# Optimum electrode radius of a clamped piezoelectric diaphragm

A silicon diaphragm carries a piezoelectric film over its whole area. A central disc electrode selects the part of the film that is driven. Two questions are answered here: which electrode radius $a$ gives the largest static swept volume, and which gives the largest centre deflection? Pause at each **Predict** prompt and write down your answer before reading on.

## 1. Premises and signs

The diaphragm is a circular plate of radius $R$, clamped at its edge. The coordinate $z$ starts at the free face of the film and points towards the silicon. The film fills $0<z<t$ and the silicon fills $t<z<t+h$. The deflection $w(r)$ is positive towards the silicon side, and $\theta=w'$ is the slope, where a prime means $d/dr$.

The premises are:

1. The layers are bonded, uniform and elastically isotropic in the plane. They share one Poisson ratio $\nu$. Their plane-stress moduli $Q=Y/(1-\nu^2)$, with $Y$ the in-plane Young's modulus, are $Q_f$ for the film and $Q_s$ for the silicon.
2. In-plane strains vary linearly through the thickness, and the stresses acting on planes parallel to the faces are set to zero in the elastic law.
3. The electrodes add no stiffness. The field is $U/t$ under the disc electrode and zero outside it, where $U$ is the voltage. The film has the same modulus $Q_f$ in both regions.
4. The film responds linearly. If its in-plane strains are held at zero, the field produces an equal biaxial stress $\tau=gU/t$ with $g>0$. Positive $U$ denotes the polarity that gives tension.
5. There is no pressure load and no in-plane force at zero voltage. Terms of first order in $U$ are kept, so products of in-plane force and slope are dropped.

Clamping means $w(R)=0$ and $\theta(R)=0$. Symmetry and a smooth centre give $\theta(0)=0$.

## 2. From film stress to bending moment

Let $u(r)$ be the radial displacement of a reference plane $z=z_n$. The strains are

$$\varepsilon_r=u'-(z-z_n)\theta',\qquad \varepsilon_\theta=\frac{u}{r}-(z-z_n)\frac{\theta}{r}.$$

The radial stress is $Q(z)(\varepsilon_r+\nu\varepsilon_\theta)$, plus $\tau$ in the driven film. The hoop stress follows by exchanging the two strains.

**Predict.** The moment about $z_n$ could contain both $u$ and $\theta$. Which choice of $z_n$ removes $u$?

The terms in $u$ carry the factor $\int Q(z)(z-z_n)\,dz$. Setting it to zero places $z_n$ at the stiffness-weighted mean of the two layer mid-planes. These lie at $t/2$ and $t+h/2$, a distance $(t+h)/2$ apart, so

$$z_n-\frac t2=\frac{Q_sh}{Q_ft+Q_sh}\,\frac{t+h}{2}.$$

The common Poisson ratio lets this one plane remove $u$ from both moments. With $M=\int\sigma(z-z_n)\,dz$, the moments per unit length are

$$M_r=-D\left(\theta'+\nu\frac{\theta}{r}\right)-\mu(r),\qquad M_\theta=-D\left(\frac{\theta}{r}+\nu\theta'\right)-\mu(r).$$

The bending stiffness is $D=\int Q(z)(z-z_n)^2dz$. Adding each layer's own stiffness to the contribution from the distance between the mid-planes gives

$$D=\frac{Q_ft^3+Q_sh^3}{12}+\frac{Q_ft\,Q_sh}{Q_ft+Q_sh}\,\frac{(t+h)^2}{4}.$$

The active moment is $\mu(r)=\mu_0$ for $r<a$ and zero for $r>a$. The force per length $\tau t=gU$ acts at the film's mid-plane, so

$$\mu_0=gU\left(z_n-\frac t2\right).$$

For $U>0$ this is positive, because $z_n$ lies beyond the film's mid-plane.

## 3. Equilibrium gives a first integral

Let $Q_r$ be the transverse shear force per unit length. Moment balance on a small sector of a ring reads

$$(rM_r)'-M_\theta=rQ_r.$$

The first term is the difference of the moments on the two curved faces. The second comes from the moments on the two straight faces, which are inclined to each other. The right side is the couple of the shear forces.

**Predict.** What is $Q_r$ when the plate carries no transverse load?

Cut out a disc of radius $r$ around the centre. The transverse force on its rim is $2\pi rQ_r$, and nothing else balances it. Hence $Q_r=0$ at every radius.

Insert the moments. The terms with $\nu$ cancel, because $(r\nu\theta/r)'=\nu\theta'$. Within each region, where $\mu$ is constant, the balance becomes

$$-r\,\frac{d}{dr}\left[\frac{D}{r}(r\theta)'+\mu\right]=0.$$

The bracket is therefore constant inside the electrode edge and constant outside it.

**Predict.** Are the two constants equal?

The plate has no kink, so $\theta$ is continuous at $r=a$. The moment $M_r$ is continuous as well, since a jump in it would leave a finite moment on a ring of vanishing width. Together these make $D\theta'+\mu$ continuous. The bracket equals $D\theta'+D\theta/r+\mu$, so it is continuous too, and one constant $K$ serves the whole plate:

$$\frac{D}{r}(r\theta)'+\mu(r)=K.$$

## 4. The slope

Multiply by $r$ and integrate from the centre:

$$Dr\theta(r)=\frac{Kr^2}{2}-\int_0^r\mu(s)\,s\,ds.$$

At the clamp, $\theta(R)=0$ and the integral is $\mu_0a^2/2$. Hence $K=\mu_0a^2/R^2$, and

$$\theta(r)=-\frac{\mu_0r}{2D}\left(1-\frac{a^2}{R^2}\right)\quad(r\le a),$$

$$\theta(r)=-\frac{\mu_0a^2}{2D}\left(\frac1r-\frac{r}{R^2}\right)\quad(r\ge a).$$

For $U>0$ and $0<a<R$ the slope is negative between centre and clamp. The deflection falls steadily from the centre to zero at the edge, so the diaphragm moves towards the silicon side.

**Predict.** What happens when the electrode covers the full plate?

With $a=R$, the inner formula applies everywhere and its bracket vanishes. Thus $\theta=0$, and $w=0$ at every radius. The clamp supplies an edge moment that balances the uniform active moment. A voltage applied over the full area therefore gives no deflection within these premises.

## 5. Centre deflection

Since $w(R)=0$, the centre deflection is $w_0=-\int_0^R\theta\,dr$. The two regions contribute

$$w_0=\frac{\mu_0}{2D}\left[\frac{a^2}{2}\left(1-\frac{a^2}{R^2}\right)+a^2\ln\frac Ra-\frac{a^2}{2}\left(1-\frac{a^2}{R^2}\right)\right].$$

The first and last terms cancel:

$$\boxed{w_0=\frac{\mu_0a^2}{2D}\ln\frac Ra}$$

**Predict.** The factor $a^2$ favours a large electrode and the logarithm a small one. Where is the balance?

Use the covered area fraction $q=a^2/R^2$. Then

$$w_0=-\frac{\mu_0R^2}{4D}\,q\ln q,\qquad \frac{dw_0}{dq}=-\frac{\mu_0R^2}{4D}(\ln q+1).$$

The derivative vanishes at $q=e^{-1}$. The second derivative, $-\mu_0R^2/(4Dq)$, is negative for every $q>0$, so this is the maximum over the whole interval:

$$\boxed{a_w=R\,e^{-1/2},\qquad w_{0,\max}=\frac{\mu_0R^2}{4eD}}$$

Here $e$ is the base of natural logarithms.

## 6. Swept volume

The swept volume is $\mathcal V=2\pi\int_0^Rw\,r\,dr$. Integration by parts gives

$$\mathcal V=\left[\pi r^2w\right]_0^R-\pi\int_0^Rr^2\theta\,dr=-\pi\int_0^Rr^2\theta\,dr,$$

because the boundary term vanishes at both ends.

**Predict.** The centre deflection weights the slope equally at all radii. The volume weights it by $r^2$. Will the optimum electrode be larger or smaller than $a_w$?

Insert the slope and write $q=a^2/R^2$ again:

$$\mathcal V=\frac{\pi\mu_0R^4}{2D}\left[\frac{q^2(1-q)}{4}+q\left(\frac{1-q}{2}-\frac{1-q^2}{4}\right)\right].$$

The inner parenthesis equals $(1-q)^2/4$. The square bracket is therefore $q(1-q)\,[q+(1-q)]/4=q(1-q)/4$, and

$$\boxed{\mathcal V=\frac{\pi\mu_0}{8D}\,a^2(R^2-a^2)}$$

The product $q(1-q)=\tfrac14-(q-\tfrac12)^2$ is largest at $q=\tfrac12$. Hence

$$\boxed{a_{\mathcal V}=\frac{R}{\sqrt2},\qquad \mathcal V_{\max}=\frac{\pi\mu_0R^4}{32D}}$$

The best electrode for volume covers half the area. It is larger than the best electrode for centre deflection, since $1/2>1/e$.

Neither optimum radius contains the layer thicknesses, the moduli or the voltage. Those quantities enter through $\mu_0/D$, which scales both curves without moving their maxima.

## 7. A second route to the volume

The volume formula can be checked without using the slope found in section 4.

Let $v(r)$ be any smooth clamped deflection. Multiply the moment balance by $v'$ and integrate by parts. With $Q_r=0$ for the voltage-driven plate,

$$\int_0^R\left(M_rv''+M_\theta\frac{v'}{r}\right)r\,dr=0.$$

Define the symmetric elastic expression

$$B(w,v)=D\int_0^R\left[w''v''+\frac{w'v'}{r^2}+\frac{\nu}{r}(w''v'+w'v'')\right]r\,dr.$$

Inserting the moments turns the equation above into

$$B(w,v)=-\mu_0\int_0^a(rv')'\,dr=-\mu_0\,a\,v'(a).$$

Now choose $v=w_p$, the deflection of the same plate at zero voltage under a uniform pressure $p$ acting in the direction of positive $w$:

$$w_p=\frac{p\,(R^2-r^2)^2}{64D}.$$

It satisfies the clamped conditions and the plate equation $D\nabla^4w_p=p$.

**Predict.** What does $B(w_p,w)$ equal for the pressure-loaded plate?

Its shear force obeys $2\pi rQ_r+\pi r^2p=0$. The same integration by parts gives $B(w_p,w)=p\int_0^Rw\,r\,dr=p\mathcal V/(2\pi)$. Because $B$ is symmetric, the two results are equal:

$$p\mathcal V=-2\pi\mu_0\,a\,w_p'(a),\qquad w_p'(a)=-\frac{p\,a(R^2-a^2)}{16D}.$$

This reproduces $\mathcal V=\pi\mu_0a^2(R^2-a^2)/(8D)$.

The route also explains the optimum. Enlarging the electrode adds a ring whose contribution is proportional to $-\nabla^2w_p$ at its radius. This quantity is positive for $r<R/\sqrt2$ and negative beyond. The best electrode ends where the sign changes.

## 8. Using the outer ring

**Predict.** Remove the disc electrode and drive the ring $a<r<R$ at the same voltage. How does the diaphragm move?

The equations are linear, so the disc and ring deflections add up to the full-coverage deflection, which is zero. Therefore

$$w_{\text{ring}}(r)=-w_{\text{disc}}(r).$$

If the disc is driven at $U$ and the ring at $-U$, with a gap of zero width between them, the deflection is $2w_{\text{disc}}(r)$. Both the centre deflection and the volume double, and the optimum radii stay where they were.

## 9. Numerical illustration: a KNN film on a silicon inkjet diaphragm

Take a (111)-oriented silicon diaphragm with $R=$ 100 µm and $h=$ 5 µm. It carries a model potassium sodium niobate (KNN) film with $t=$ 2 µm, driven at $U=$ 20 V. The film parameters are assumed: $Q_f=$ 100 GPa and $g=$ 10 N/(V m). The film's Poisson ratio is assumed equal to that of the silicon plate, as premise 1 requires. The resulting deflections and volumes belong to this model.

**Silicon modulus.** The compiled elastic constants (Oses 2018) are $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa. Inverting the cubic stiffness matrix gives the compliances

$$s_{11}=\frac{C_{11}+C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})},\quad s_{12}=\frac{-C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})},\quad s_{44}=\frac1{C_{44}}.$$

**Predict.** Silicon is cubic. Why may a (111) plate be treated as isotropic in its plane?

The anisotropic part of the compliance tensor is $s_c=s_{11}-s_{12}-s_{44}/2$ times a fully symmetric tensor $T$. For a unit vector $\mathbf n$ with components along the cube axes, the associated quartic form is $n_1^4+n_2^4+n_3^4$. In the (111) plane $n_1+n_2+n_3=0$. Squaring this gives $n_1n_2+n_2n_3+n_3n_1=-\tfrac12$. Squaring again gives $n_1^2n_2^2+n_2^2n_3^2+n_3^2n_1^2=\tfrac14$. The quartic form is then $1-2\cdot\tfrac14=\tfrac12$ for every direction in the plane.

A fully symmetric tensor is fixed by its quartic form, so the in-plane response is isotropic, with $T_{1111}=\tfrac12$ and $T_{1122}=\tfrac16$. Hence

$$\frac1Y=s_{12}+\frac{s_{44}}2+\frac{s_c}2,\qquad -\frac{\nu}{Y}=s_{12}+\frac{s_c}6.$$

These give $Y=$ 169 GPa, $\nu=$ 0.262 and $Q_s=Y/(1-\nu^2)=$ 181 GPa.

**Stack.** The formulas of section 2 give $z_n-t/2=$ 2.87 µm, $D=$ 3.96 µN m and $\mu_0=$ 0.574 mN. The last unit is that of a moment per unit length.

**Results.** The boxed formulas give:

| Electrode | Radius (µm) | Centre deflection (nm) | Swept volume (µm³) |
|---|---:|---:|---:|
| Best for deflection, $R\,e^{-1/2}$ | 60.7 | 133 | 1320 |
| Best for volume, $R/\sqrt2$ | 70.7 | 125 | 1420 |
| Full coverage, $R$ | 100 | 0 | 0 |

The largest centre deflection is less than one twentieth of the total thickness $t+h$.

**Predict.** How much volume is lost by choosing the electrode that is best for centre deflection?

The ratio to the largest volume is $4e^{-1}(1-e^{-1})$, or 93.0 percent. Conversely, the electrode that is best for volume keeps $\tfrac12e\ln2$ of the largest centre deflection, or 94.2 percent. For this diaphragm, an inkjet design that maximises static displaced volume uses $a=R/\sqrt2=$ 70.7 µm.

The plot below shows the centre deflection and the swept volume against $a/R$, each divided by its own maximum, so that $R$ and $\mu_0/D$ drop out. Between the two marked optimum radii, neither quantity falls below 93.0 percent of its maximum. Both return to zero at full coverage.

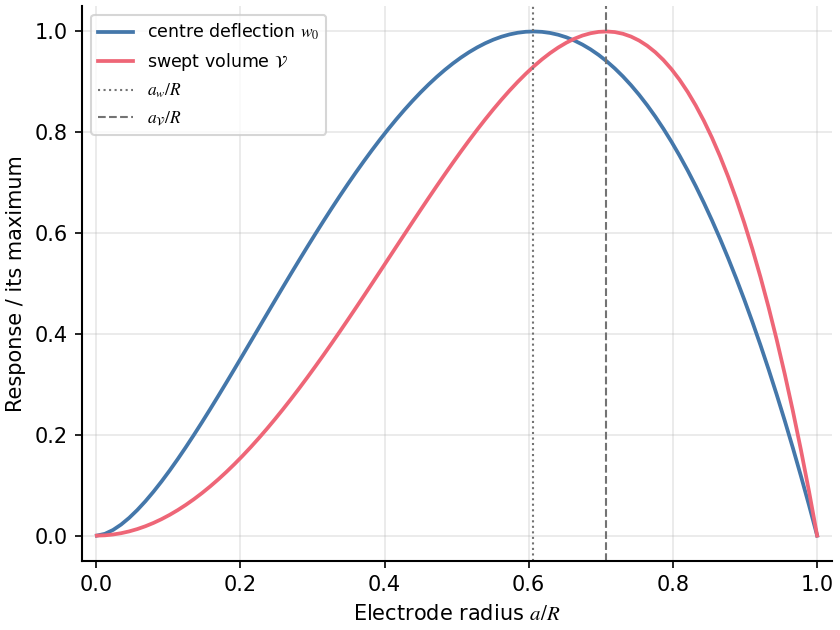

